\section*{Maxwell--Wagner relaxation of a laminated cell dielectric}

\subsection*{Statement}

Two planar layers $i=1,2$ of thickness $d_i$, absolute permittivity $\varepsilon_i$ and conductivity $s_i>0$ lie in series between ideal electrodes. Both $\varepsilon_i$ and $s_i$ are uniform within a layer and independent of field and time, the fields are quasi-static, and the layers hold no volume charge. The stack is uncharged until, at $t=0$, the electrode on layer 1 is stepped to a voltage $V>0$. Fields and currents count positive from layer 1 to layer 2. Define
\begin{equation}
c_i=\frac{\varepsilon_i}{d_i},\quad g_i=\frac{s_i}{d_i},\quad C=c_1+c_2,\quad a=\frac{c_2}{C},\quad b=\frac{g_2}{g_1+g_2},\quad \delta=b-a .
\end{equation}

\textbf{Relaxation.} The fields are $E_1=fV/d_1$ and $E_2=(1-f)V/d_2$, with
\begin{equation}\label{eq:f}
f(t)=b-\delta\,e^{-t/\tau},\qquad
\tau=\frac{C}{g_1+g_2}=\frac{\varepsilon_1d_2+\varepsilon_2d_1}{s_1d_2+s_2d_1}.
\end{equation}
Thus $E_1/E_2$ passes from $\varepsilon_2/\varepsilon_1$ to $s_2/s_1$. The electrode takes up a prompt charge $q_0$ per area, followed by a current density $J=J_s+J_re^{-t/\tau}$, where
\begin{equation}\label{eq:data}
X\equiv\frac{q_0}{V}=Ca(1-a),\quad
Y\equiv\frac{J_s\tau}{V}=Cb(1-b),\quad
Z\equiv\frac{J_r\tau}{V}=C\delta^2 .
\end{equation}

\textbf{Inversion.} For $J_r>0$, these data and the sign $\eta$ of $\delta$ determine both layers:
\begin{equation}\label{eq:inv}
C=4X+\frac{(X-Y-Z)^2}{Z},\quad
a=\frac12+\eta\,\frac{X-Y-Z}{2\sqrt{CZ}},\quad
b=a+\eta\sqrt{\frac{Z}{C}},
\end{equation}
\begin{equation}\label{eq:par}
c_1=\frac{X}{a},\quad c_2=\frac{X}{1-a},\quad
g_1=\frac{J_s}{bV},\quad g_2=\frac{J_s}{(1-b)V}.
\end{equation}
Reversing $\eta$ exchanges $(c_1,g_1)$ with $(c_2,g_2)$ and leaves the terminal response unchanged. The final interface charge per area, $-CV\delta$, fixes $\eta$.

\subsection*{Data and inferred parameters}

A model cell capacitor has 2 nm of SiO$_2$ (layer 1) and 5 nm of Si$_3$N$_4$ (layer 2). The following readings for a step of 1 V at 400 K are made for the exercise, with independent relative standard errors.

\begin{center}
\begin{tabular}{lll}
Quantity & Reading & Error\\ \hline
$q_0$ & 751 nC/cm$^2$ & 0.5\,\%\\
$J_r$ & 22.4 nA/cm$^2$ & 2\,\%\\
$J_s$ & 8.3 nA/cm$^2$ & 2\,\%\\
$\tau$ & 30.8 s & 2\,\%
\end{tabular}
\end{center}

A further made-up reading shows the final interface charge to be negative, so $\eta=+1$.

The data give $X=751$, $Y=256$ and $Z=690$ nF/cm$^2$, hence $a=0.433$ and $b=0.908$. The model's parameters at this temperature are
\begin{equation}
\begin{aligned}
\varepsilon_1/\varepsilon_0&=3.92, & s_1&=1.83 \times 10^{-15}\ \mathrm{S/cm},\\
\varepsilon_2/\varepsilon_0&=7.48, & s_2&=4.51 \times 10^{-14}\ \mathrm{S/cm},
\end{aligned}
\end{equation}
with $\varepsilon_0$ the vacuum permittivity. The oxide field rises from $2.17$ to $4.54$ MV/cm, while the nitride field falls from $1.13$ to $0.184$ MV/cm.

The choice $\eta=-1$ fits the four tabulated readings equally well, with relative permittivities $2.99$ and $9.79$ and an oxide field that falls to $0.460$ MV/cm. The sign reading therefore decides which layer carries most of the steady voltage.

Time $t$ after the step runs along the horizontal axis of the figure, which shows the fields in both layers for either sign $\eta$, with $V=1$ V and $\tau=30.8$ s. For $\eta=+1$ the two fields move apart, whereas for $\eta=-1$ the oxide field starts at $2.83$ MV/cm and drops below the nitride field, which rises to $1.82$ MV/cm. Both pairs of curves belong to the same prompt charge $q_0$ and the same terminal current $J(t)$.

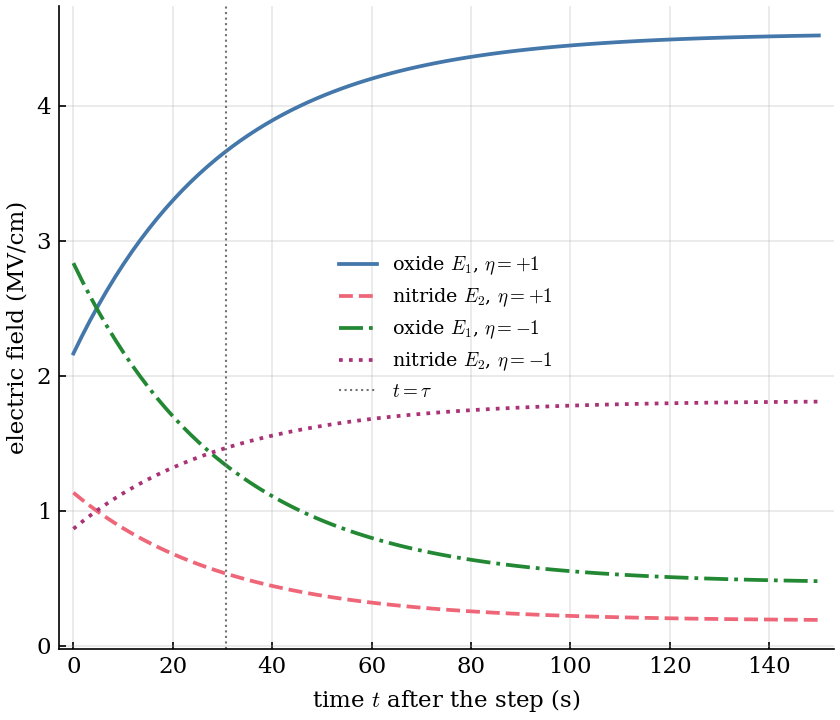

\subsection*{Proof of the relaxation law}

The stated form of the fields satisfies $E_1d_1+E_2d_2=V$ for any $f$. Gauss's law and charge conservation give, for the interface charge $\rho$ per area,
\begin{equation}
\begin{aligned}
\rho&=\varepsilon_2E_2-\varepsilon_1E_1=CV(a-f),\\
\dot\rho&=s_1E_1-s_2E_2=(g_1+g_2)V(f-b).
\end{aligned}
\end{equation}
Eliminating $\rho$ yields $\tau\dot f=b-f$. Finite conduction currents move no charge during the step, so $\rho(0^+)=0$ and $f(0^+)=a$. This proves \eqref{eq:f} and $\rho(\infty)=-CV\delta$.

The prompt charge is $q_0=c_1aV$. The terminal current is the sum of conduction and displacement currents in layer 1. With $c_1=C(1-a)$ and $g_1=C(1-b)/\tau$,
\begin{equation}
J=V(g_1f+c_1\dot f)=\frac{CV}{\tau}\left[b(1-b)+\delta^2e^{-t/\tau}\right],
\end{equation}
which proves \eqref{eq:data}.

\subsection*{Proof of the inversion}

Equation \eqref{eq:data} gives
\begin{equation}\label{eq:key}
X-Y-Z=C\delta\,(2a-1).
\end{equation}
Squaring and dividing by $Z$ gives $C(2a-1)^2=C-4X$ on the right, which yields $C$. Inserting $C\delta=\eta\sqrt{CZ}$ in \eqref{eq:key} yields $a$, and then $b=a+\delta$. The relations $q_0/V=c_1a=c_2(1-a)$ and $J_s/V=g_1b=g_2(1-b)$ give \eqref{eq:par}. Reversing $\eta$ turns $a$ into $1-a$ and $b$ into $1-b$, which is the stated exchange.

\subsection*{Propagation of errors}

Work to first order, write $\hat w=\mathrm{d}w/w$ for a relative error, and take $V$ and the $d_i$ as free of error. Put $P=a(1-a)$, $Q=b(1-b)$, $u=2a-1$, $v=2b-1$, $\alpha=\mathrm{d}a/P$ and $\beta=\mathrm{d}b/Q$. Logarithmic differentiation of $X/Y$ and $X/Z$, from which $C$ cancels, gives
\begin{equation}
\begin{aligned}
m&\equiv\hat q_0-\hat J_s-\hat\tau=-u\alpha+v\beta,\\
n&\equiv\hat q_0-\hat J_r-\hat\tau=\left(\frac{2P}{\delta}-u\right)\alpha-\frac{2Q}{\delta}\,\beta .
\end{aligned}
\end{equation}
Since $4P=1-u^2$, $4Q=1-v^2$ and $2\delta=v-u$, the determinant of this system is $-1$, and
\begin{equation}\label{eq:ab}
\alpha=\frac{2Q}{\delta}\,m+vn,\qquad
\beta=\left(\frac{2P}{\delta}-u\right)m+un .
\end{equation}
Differentiating \eqref{eq:par} then gives
\begin{equation}
\begin{aligned}
\hat\varepsilon_1&=\hat q_0-(1-a)\alpha, & \hat\varepsilon_2&=\hat q_0+a\alpha,\\
\hat s_1&=\hat J_s-(1-b)\beta, & \hat s_2&=\hat J_s+b\beta .
\end{aligned}
\end{equation}
The table lists the coefficient of each data error. Because the data errors are independent, their contributions add in quadrature to the standard error in the last column.

\begin{center}
\begin{tabular}{lrrrrr}
 & $\hat q_0$ & $\hat J_r$ & $\hat J_s$ & $\hat\tau$ & Error (\%)\\ \hline
$\hat\varepsilon_1$ & $0.34$ & $0.46$ & $0.20$ & $0.66$ & $1.7$\\
$\hat\varepsilon_2$ & $1.51$ & $-0.35$ & $-0.15$ & $-0.51$ & $1.5$\\
$\hat s_1$ & $-0.10$ & $-0.01$ & $1.11$ & $0.10$ & $2.2$\\
$\hat s_2$ & $0.94$ & $0.12$ & $-0.06$ & $-0.94$ & $2.0$
\end{tabular}
\end{center}

The oxide conductivity is thus set mainly by $J_s$, and the nitride conductivity mainly by $q_0/\tau$. The final oxide field $bV/d_1$ has the relative error $(1-b)\beta$, with a standard value of $0.29$\,\%, smaller than that of any of the four parameters.

As $\delta\to0$ at fixed $a$, the coefficients of $m$ in \eqref{eq:ab} diverge as $2P/\delta$. At $\delta=0$, that is for $\varepsilon_1/s_1=\varepsilon_2/s_2$, the transient vanishes, and $q_0$ and $J_s$ leave the division of the voltage between the layers undetermined.